# Vacancy pairing near dislocations in Ge on Si: a wrong share and its repair

I want the fraction $f$ of the vacancies left by an implant that end in divacancies instead of being absorbed by dislocations. My first attempt gives $x/(1+x)$, where $x$ is the initial ratio of the loss by pairing to the loss at dislocations. **That attempt is wrong.** I write it out first, then find the test it fails and the line responsible.

## Model and conventions

I take a model Ge layer on Si, threaded by dislocations of density $\rho$ (line length per volume). My premises are these:

- At $t=0$ the implant has left a uniform concentration $V_0$ of single vacancies. I describe them by a mean concentration $V(t)$ that obeys mass-action kinetics.
- No vacancies are created during the anneal, and I set their equilibrium concentration to zero.
- There are two loss channels, pairing and absorption at dislocations. The model contains no interstitials or dopant traps, and neither the surface nor the Ge/Si interface absorbs vacancies.
- Divacancies are stable and immobile, and they capture no further vacancies.
- The dislocations do not saturate, and $\rho$ stays constant.

Let $N_2$ be the concentration of divacancies and $N_s$ the number of vacancies per volume absorbed at dislocations. I define $k_2$ so that $k_2V^2$ counts pairing *events* per volume and time. Each event removes two vacancies. With $s$ the first-order rate constant of the sinks,

$$\frac{dV}{dt}=-2k_2V^2-sV,\qquad \frac{dN_2}{dt}=k_2V^2,\qquad \frac{dN_s}{dt}=sV. \tag{1}$$

Both $k_2$ and $s$ are positive constants, and $N_2=N_s=0$ at the start. Adding the equations with weights 1, 2 and 1 gives the conservation law

$$V+2N_2+N_s=V_0. \tag{2}$$

The quantity I want and the parameter that controls it are

$$f=\frac{2N_2(\infty)}{V_0},\qquad x=\frac{2k_2V_0}{s}. \tag{3}$$

For $k_2$ I use the stationary Smoluchowski rate for dilute particles that diffuse freely and bind on first reaching a separation $a$. Two vacancies, each of diffusivity $D$, have relative diffusivity $2D$, so a given vacancy meets partners at the rate $4\pi a(2D)V$. Multiplying by $V$ counts each encounter twice, hence $k_2=4\pi aD$. For the sinks I write $s=Z\rho D$, which defines a dimensionless capture efficiency $Z$. The diffusivity then cancels from $x$:

$$x=\frac{8\pi aV_0}{Z\rho}. \tag{4}$$

All the following parameters are assumed round values. The numbers I obtain belong to this model layer and are not measured properties of Ge.

| Assumed parameter | Value |
|---|---|
| Initial vacancy concentration $V_0$ | 5 × 10¹⁴ cm$^{-3}$ |
| Dislocation density $\rho$ | 10⁹ cm$^{-2}$ |
| Pairing distance $a$ | 0.5 nm |
| Capture efficiency $Z$ | 1 |
| Vacancy diffusivity $D$ during the anneal | 10⁻⁸ cm$^2$/s |

They give $k_2$ = 6.28 × 10⁻¹⁵ cm$^3$/s and $s$ = 10 s$^{-1}$. The initial pairing loss per vacancy is $2k_2V_0$ = 6.28 s$^{-1}$, so $x$ = 0.628.

## The attempt (wrong)

I treat pairing and absorption as two competing exits and divide the vacancies between them in proportion to the rates. At the start, the part of the total loss that goes into pairs is

$$p_0=\frac{2k_2V_0^2}{2k_2V_0^2+sV_0}=\frac{x}{1+x}. \tag{W1}$$

Since $s>0$, the free vacancies disappear as $t\to\infty$, and the total removed is

$$\int_0^\infty\left(-\frac{dV}{dt}\right)dt=V_0. \tag{W2}$$

I multiply the branching ratio by the total removed:

$$2N_2(\infty)=p_0\int_0^\infty\left(-\frac{dV}{dt}\right)dt=p_0V_0. \tag{W3}$$

The paired share, marked with a subscript w for wrong, comes out as

$$f_{\mathrm w}=\frac{x}{1+x}\qquad\text{(wrong)}. \tag{W4}$$

For the model layer this says that 38.6 % of the vacancies pair, leaving 9.65 × 10¹³ divacancies per cm$^3$.

The formula lies between 0 and 1, vanishes when pairing is switched off, and tends to 1 when the sinks are removed. It also satisfies the conservation law (2) if I assign the remainder $1/(1+x)$ to the dislocations. None of these checks exposes the error, because any branching ratio of the form (W1) passes them by construction.

## The symptom: more pairs than the rate equation can make

I need a test that uses the pairing rate itself. From (1),

$$\frac{d}{dt}\left(Ve^{st}\right)=-2k_2V^2e^{st}\le 0,$$

so $V(t)\le V_0e^{-st}$. In words, pairing can lower the vacancy concentration below what the sinks would leave, and it cannot raise it. I insert this upper bound into the equation for $N_2$:

$$2N_2(\infty)=2k_2\int_0^\infty V^2\,dt\le 2k_2V_0^2\int_0^\infty e^{-2st}\,dt=\frac{k_2V_0^2}{s}.$$

Dividing by $V_0$ gives a ceiling that holds for every positive $x$:

$$f\le\frac{x}{2}. \tag{5}$$

The ceiling is generous, since it lets vacancies form pairs without being used up by doing so. Yet $x/(1+x)$ exceeds $x/2$ whenever $x<1$.

My model layer is in that range. The ceiling is 31.4 %, or 7.85 × 10¹³ divacancies per cm$^3$, and the attempt claims 38.6 %, or 9.65 × 10¹³ per cm$^3$. The vacancies are not present for long enough, at a high enough concentration, to make that many pairs. Result (W4) therefore contradicts the equations from which I started.

The form of the contradiction locates the fault. At small $x$ the attempt gives $f_{\mathrm w}\approx x$, twice the ceiling. The factor 1/2 in (5) came from integrating $e^{-2st}$: under the sinks' action $V^2$ decays twice as fast as $V$. Nothing in my attempt accounts for the two loss rates decaying differently.

## The faulty line

Line (W1) is correct as a statement about $t=0$, and (W2) is correct too. **The faulty line is (W3)**, where I put the initial branching ratio in front of the integral as though it held for the whole anneal.

The loss rate per vacancy is $s$ for absorption and $2k_2V$ for pairing. The first is constant, while the second falls as the partners disappear. With $u=V/V_0$, the branching ratio at any moment is

$$p=\frac{2k_2V}{2k_2V+s}=\frac{xu}{1+xu}. \tag{6}$$

This increases with $u$, so $p_0$ is the largest value that $p$ takes during the anneal. In the model layer $p$ starts at 0.386. It has dropped to 0.239 when half the vacancies remain and to 0.0591 when a tenth remain. Line (W3) credits the last vacancy with the same chance of pairing as the first.

The line should read

$$2N_2(\infty)=\int_0^\infty p(t)\left(-\frac{dV}{dt}\right)dt, \tag{7}$$

with $p$ inside the integral.

## The mended derivation

Because $V$ decreases monotonically from $V_0$ to zero, I can use it as the integration variable in (7):

$$2N_2(\infty)=\int_0^{V_0}\frac{2k_2V}{2k_2V+s}\,dV.$$

Substituting $V=V_0u$ and splitting the integrand,

$$f=\int_0^1\frac{xu}{1+xu}\,du=\int_0^1\left(1-\frac{1}{1+xu}\right)du.$$

The second term integrates to a logarithm, and the result is

$$\boxed{\,f=1-\frac{\ln(1+x)}{x},\qquad x=\frac{2k_2V_0}{s}\,} \tag{8}$$

The paired share is thus the branching ratio averaged over all the vacancies removed. By (2), the share absorbed at dislocations is $g=1-f=\ln(1+x)/x$.

The result respects the ceiling: the integrand is at most $xu$, whose integral is $x/2$. For small $x$ the expansion of the logarithm gives

$$f=\frac{x}{2}-\frac{x^2}{3}+\dots,$$

so the ceiling is approached as pairing becomes weak.

The integral over $V$ contains the rate constants through their ratio alone. If $D$ changes during a temperature ramp while $a$, $Z$ and $\rho$ stay fixed, $k_2$ and $s$ change in proportion and (6) is unaffected. Equation (8) then still holds, provided that the anneal continues until the free vacancies are gone.

## A check in the time domain

For constant $k_2$ and $s$, I can obtain the two shares separately without using conservation. The first equation of (1) is linear in $1/V$:

$$\frac{d}{dt}\frac{1}{V}=2k_2+\frac{s}{V},\qquad\text{so}\qquad V(t)=\frac{V_0}{(1+x)e^{st}-x}. \tag{9}$$

With $y=1-e^{-st}$ I have $V=V_0(1-y)/(1+xy)$ and $s\,dt=dy/(1-y)$. The absorbed share is

$$g=\frac{s}{V_0}\int_0^\infty V\,dt=\int_0^1\frac{dy}{1+xy}=\frac{\ln(1+x)}{x}.$$

The paired share, after one integration by parts, is

$$f=\frac{2k_2}{V_0}\int_0^\infty V^2\,dt=x\int_0^1\frac{1-y}{(1+xy)^2}\,dy=1-\frac{\ln(1+x)}{x}.$$

The two add to 1, and the second agrees with (8). Adding the wrong paired share to this independently computed $g$ would account for 116 % of the vacancies in the model layer.

Inserting (9) into (6) also gives the time dependence that I had dropped:

$$p(t)=p_0\,e^{-st}. \tag{10}$$

The branching ratio decays on the time scale $1/s$, which is 0.100 s here. Solving (9) for time, a fraction $u$ of the vacancies remains at

$$t=\frac1s\ln\frac{1+xu}{(1+x)u}.$$

For $u$ = 0.01 this is 0.412 s. Integrating (6) from 0 to $u$ shows that the pairing still to come then adds $u-\ln(1+xu)/x$ = 3.13 × 10⁻⁵ to the paired share.

## The size of the error

For the model layer, (8) gives a paired share of **22.4 %**, against the wrong **38.6 %**. The divacancy concentration is 5.60 × 10¹³ cm$^{-3}$ instead of 9.65 × 10¹³ cm$^{-3}$, so the attempt overstates it by a factor of 1.72. The dislocations absorb $gV_0/\rho$ = 3.88 × 10⁵ vacancies per cm of line, where the attempt gave them 3.07 × 10⁵.

To see how the error depends on the sinks, I keep the other parameters fixed and take three further assumed dislocation densities. The last column compares the true absorbed share with the wrong one, $g_{\mathrm w}=1/(1+x)$.

| $\rho$ (cm$^{-2}$) | $x$ | $f_{\mathrm w}$ (wrong) | $f$ | $f_{\mathrm w}/f$ | $g/g_{\mathrm w}$ |
|---|---|---|---|---|---|
| 10⁷ | 62.8 | 0.984 | 0.934 | 1.05 | 4.22 |
| 10⁸ | 6.28 | 0.863 | 0.684 | 1.26 | 2.30 |
| 10⁹ | 0.628 | 0.386 | 0.224 | 1.72 | 1.26 |
| 10¹⁰ | 0.0628 | 0.0591 | 0.0302 | 1.96 | 1.03 |

**Relative error in the pairs.** The function $p(u)$ is increasing and strictly concave, with $p(0)=0$ and $p(1)=p_0$. Hence $up_0<p(u)<p_0$ for $0<u<1$. Integration gives $f_{\mathrm w}/2<f<f_{\mathrm w}$, or

$$1<\frac{f_{\mathrm w}}{f}<2.$$

The attempt overestimates pairing at every dislocation density. The ratio tends to 2 when the sinks dominate ($x\to0$) and to 1 when pairing dominates ($x\to\infty$).

**Relative error in the absorbed vacancies.** At large $x$ the error shows in the other channel:

$$\frac{g}{g_{\mathrm w}}=\frac{(1+x)\ln(1+x)}{x}.$$

This grows without bound, like $\ln x$. In the first row of the table the paired share is too high by a factor of just 1.05, while the dislocations receive 4.22 times as many vacancies as the attempt allows.

**Largest absolute error.** The share of vacancies assigned to the wrong channel is

$$\Delta=f_{\mathrm w}-f=\frac{\ln(1+x)}{x}-\frac{1}{1+x}.$$

Its derivative is $H(x)/x^2$, where

$$H(x)=\frac{x(1+2x)}{(1+x)^2}-\ln(1+x),\qquad H'(x)=\frac{x(1-x)}{(1+x)^3}.$$

So $H$ rises from zero until $x=1$ and then falls to $-\infty$. It has a single positive root, at which $\Delta$ is greatest. Numerically the root is $x$ = 2.16, where $\Delta$ = 0.216. In the model layer this corresponds to $\rho$ = 2.91 × 10⁸ cm$^{-2}$.

**The even split.** The attempt puts $f=1/2$ at $x=1$. By (8), the even split requires $\ln(1+x)=x/2$, whose positive root is $x$ = 2.51. Through (4), the dislocation density that captures half the vacancies is 2.50 × 10⁸ cm$^{-2}$, whereas the attempt demands 6.28 × 10⁸ cm$^{-2}$. Between these two densities the attempt names the wrong majority: it predicts that most vacancies pair, when most of them end at dislocations.

The dislocation density $\rho$ varies along the axis of the figure, where I plot the correct share (8), the wrong share (W4) and the ceiling (5), cut off at 1, for fixed $V_0$ = 5 × 10¹⁴ cm$^{-3}$, $a$ = 0.5 nm and $Z$ = 1. The wrong curve lies above the correct one throughout, and between the two vertical lines they are on opposite sides of the even split. Beyond $\rho$ = 6.28 × 10⁸ cm$^{-2}$, where $x<1$, the wrong curve also exceeds the ceiling, which the correct one approaches from below.

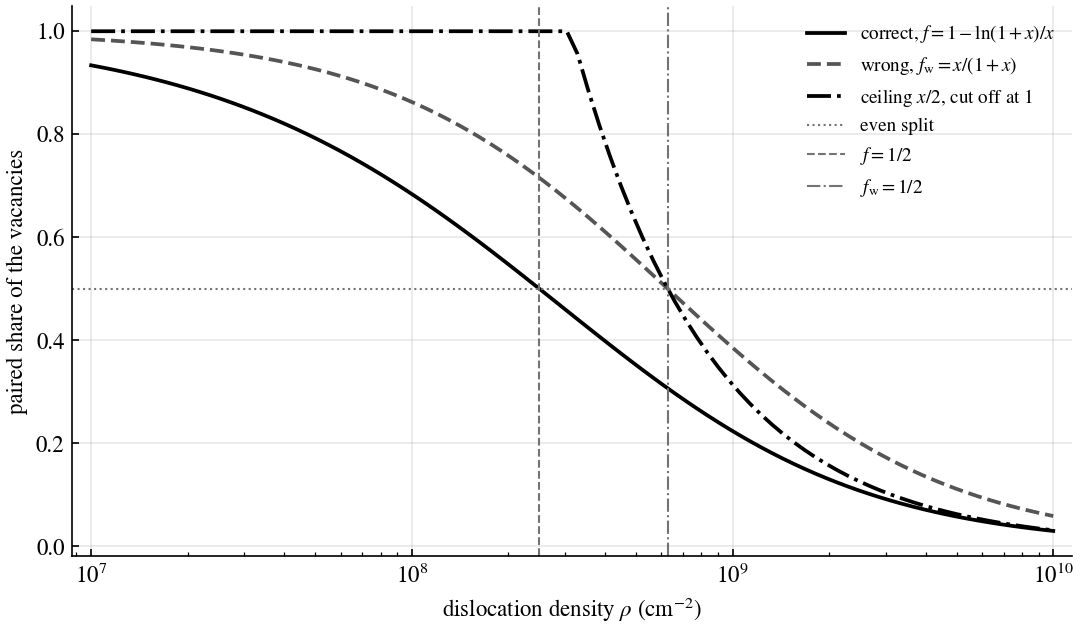

